Dear colleague,

Your stress trace for the thick gate can be read through a model in which released hydrogen first stays beside the interface. The number of broken bonds then rises linearly and levels off. The problem below puts numbers to both stages and to a time window in which the plateau is sure to hold.

## Problem

A power MOSFET has a gate oxide of SiO₂ with thickness $t_{ox}$ = 50 nm. From $t=0$ a constant stress breaks Si–H bonds at the Si/SiO₂ interface. Let $N(t)$ be the number of broken bonds per area. At $t=0$ there are no broken bonds and no free hydrogen. Each broken bond releases one neutral H atom, which spreads evenly over an interface layer of thickness $d$.

The parameters of the model are all assumed:

| Assumed parameter | Value |
|---|---|
| initial density of Si–H bonds, $N_0$ | 5 × 10¹² cm⁻² |
| breaking rate per bond, $k_f$ | 10⁻³ s⁻¹ |
| repassivation coefficient, $k_r$ | 2 × 10⁻¹⁹ cm³ s⁻¹ |
| layer thickness, $d$ | 1 nm |
| relative permittivity of the oxide, $\varepsilon_r$ | 3.9 |
| escape rate of H from the layer, $w$ (part 4 only) | 10⁻⁴ s⁻¹ |

At threshold each broken bond is assumed to hold one positive elementary charge $q$. No other charge in the oxide changes.

1. Derive $N(t)$ for $N\ll N_0$ while all the hydrogen stays in the layer.
2. Find $N$ and the threshold shift $\Delta V$ at 2 s and at 30 s.
3. Bound the error made by neglecting the loss of intact bonds.
4. Let hydrogen escape from the layer at the rate $w$ per atom, without return. Find a time window in which $N$ is sure to stay within a fraction $\eta$ = 0.05 of its plateau value.

## Solution

**1. The rate law and its solution.** The hydrogen concentration in the layer is $N/d$. Repassivation needs a broken bond and an H atom, so its rate per area is $k_rN\cdot N/d$. Bonds break at the rate $k_f(N_0-N)$, which becomes $k_fN_0$ for $N\ll N_0$. Hence

$$\frac{dN}{dt}=k_fN_0-\frac{k_r}{d}N^2 .$$

Define

$$N_s=\sqrt{\frac{k_fN_0d}{k_r}},\qquad \tau=\sqrt{\frac{d}{k_fN_0k_r}} .$$

Then $k_fN_0=N_s/\tau$ and $k_r/d=1/(N_s\tau)$. With $y=N/N_s$ and $s=t/\tau$ the rate law becomes $dy/ds=1-y^2$. Separation of the variables, with $y(0)=0$, gives

$$s=\int_0^y\frac{dy'}{1-y'^2}=\operatorname{artanh}y,
\qquad N(t)=N_s\tanh\frac{t}{\tau}.$$

The two stages follow from this formula. Since $0\le\tanh s\le s$, the slope $1-\tanh^2 s$ lies between $1-s^2$ and 1. Integration gives $s-s^3/3\le\tanh s\le s$. For $t\ll\tau$ the growth is therefore linear, $N\simeq k_fN_0t$, with a relative shortfall of at most $(t/\tau)^2/3$. For $t\gg\tau$, $N$ tends to the plateau $N_s$, where breaking and repassivation balance.

The linear law and the plateau cross at $t=\tau$, where $N(t)$ runs below both, at 0.762 of $N_s$. The figure shows $N(t)$ with these two limits on logarithmic axes, for $N_0$ = 5 × 10¹² cm⁻², $k_f$ = 10⁻³ s⁻¹, $k_r$ = 2 × 10⁻¹⁹ cm³ s⁻¹ and $d$ = 1 nm. Well before the crossing $N(t)$ follows the linear law, and well after it the plateau.

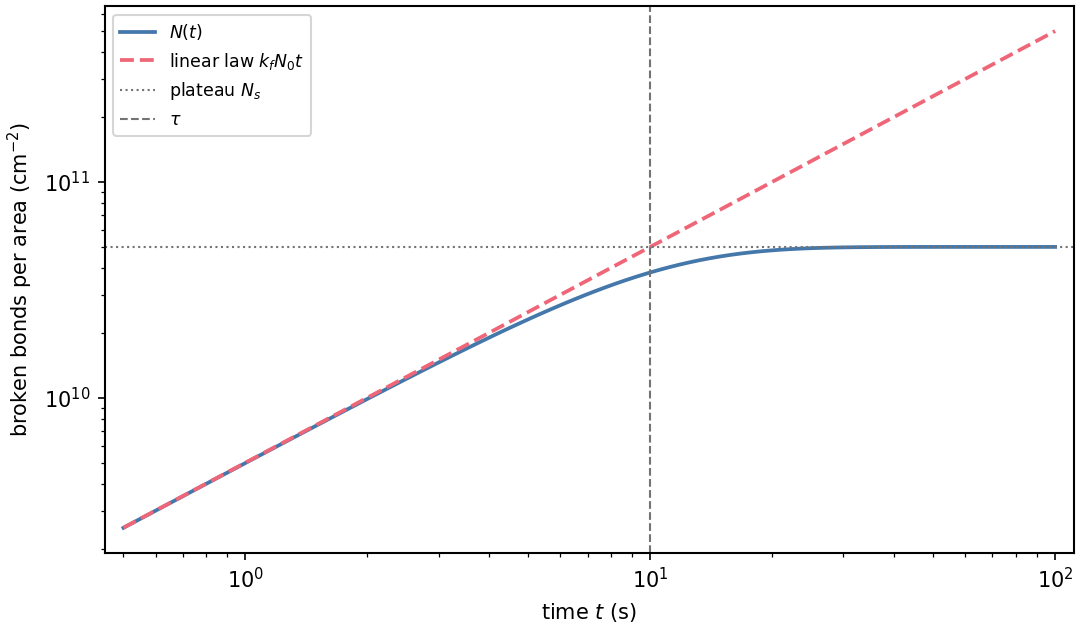

**2. Numbers.** In centimetres, $d$ = 1.00 × 10⁻⁷ cm. The plateau follows from

$N_s^2$ = (10⁻³ s⁻¹)(5 × 10¹² cm⁻²)(1.00 × 10⁻⁷ cm) / (2 × 10⁻¹⁹ cm³ s⁻¹) = 2.50 × 10²¹ cm⁻⁴,

so $N_s$ = 5.00 × 10¹⁰ cm⁻². The time scale follows from

$\tau^2$ = (1.00 × 10⁻⁷ cm) / [(10⁻³ s⁻¹)(5 × 10¹² cm⁻²)(2 × 10⁻¹⁹ cm³ s⁻¹)] = 100 s²,

so $\tau$ = 10 s.

For the threshold shift, hold the surface potential of the silicon at its threshold value. This also fixes the charge in the silicon. By Gauss's law, the added interface charge $qN$ changes the oxide field, counted positive from gate to silicon, by $-qN/(\varepsilon_r\varepsilon_0)$. The gate voltage at threshold changes by this field times the oxide thickness:

$$\Delta V=-\frac{qN\,t_{ox}}{\varepsilon_r\varepsilon_0}.$$

The oxide capacitance per area is $\varepsilon_r\varepsilon_0/t_{ox}$ = 6.91 × 10⁻⁸ F cm⁻². The results are

| $t$ (s) | $t/\tau$ | $k_fN_0t$ (cm⁻²) | $N$ (cm⁻²) | $\Delta V$ (mV) |
|---|---|---|---|---|
| 2 | 0.200 | 1.00 × 10¹⁰ | 9.87 × 10⁹ | −22.9 |
| 30 | 3 | 1.50 × 10¹¹ | 4.98 × 10¹⁰ | −115 |

At the first time the linear law exceeds $N$ by a factor of 1.01. At the second time the factor is 3.01. The plateau shift is −116 mV. The oxide thickness enters $\Delta V$ but not $N$.

**3. Loss of intact bonds.** Let $N_d$ solve the rate law with $k_f(N_0-N_d)$ kept. Its breaking term is no larger than $k_fN_0$, so the comparison theorem for first-order differential equations gives $N_d\le N\le N_s$. Put $\epsilon=N_s/N_0$, which is below 1 here. The breaking term is then at least $(1-\epsilon)k_fN_0$. Replacing $k_f$ by $(1-\epsilon)k_f$ in the solution of part 1 gives a lower bound:

$$N_d\ge\sqrt{1-\epsilon}\;N_s\tanh\!\left(\sqrt{1-\epsilon}\,\frac{t}{\tau}\right)\ge(1-\epsilon)N(t).$$

The last step uses $\tanh(as)\ge a\tanh s$ for $0\le a\le1$ and $s\ge0$, which holds because $\tanh$ is concave there and vanishes at zero. With $\epsilon$ = 0.0100, the simple formula overstates the density by at most 1 % of its own value at every time.

**4. A time window for the plateau.** Keep the breaking rate $k_fN_0$. Let $H$ be the number of H atoms per area still in the layer, and $E$ the number that have escaped. The density of broken bonds is now $M=H+E$, while $N(t)$ remains the result of part 1. The equations are

$$\frac{dM}{dt}=k_fN_0-\frac{k_r}{d}MH,\qquad \frac{dE}{dt}=wH .$$

Subtracting them gives $dH/dt=k_fN_0-k_rMH/d-wH$. Because $H\le M$,

$$\frac{dM}{dt}\ge k_fN_0-\frac{k_r}{d}M^2,\qquad
\frac{dH}{dt}\le k_fN_0-\frac{k_r}{d}H^2 .$$

The comparison theorem now gives $M\ge N$ and $H\le N$. The escaped amount is therefore at most $w\int_0^tN\,dt'$, and

$$N(t)\le M(t)\le N(t)+w\tau N_s\ln\cosh\frac{t}{\tau}.$$

The lower bound reaches $(1-\eta)N_s$ at

$$t_a=\tau\operatorname{artanh}(1-\eta),$$

which is (10 s)(1.83) = 18.3 s. The added term in the upper bound reaches $\eta N_s$ at

$$t_b=\tau\operatorname{arcosh}\!\left(e^{\eta/(w\tau)}\right).$$

With $w\tau$ = (10⁻⁴ s⁻¹)(10 s) = 0.00100, this gives $t_b$ = 507 s.

Between 18.3 s and 507 s, the density of broken bonds thus stays between 4.75 × 10¹⁰ cm⁻² and 5.25 × 10¹⁰ cm⁻². 

For your trace, the initial slope of $N$ gives $k_fN_0$, and the plateau then gives $k_r/d=k_fN_0/N_s^2$. These two readings fix the ratio $k_r/d$, but not $k_r$ and $d$ separately.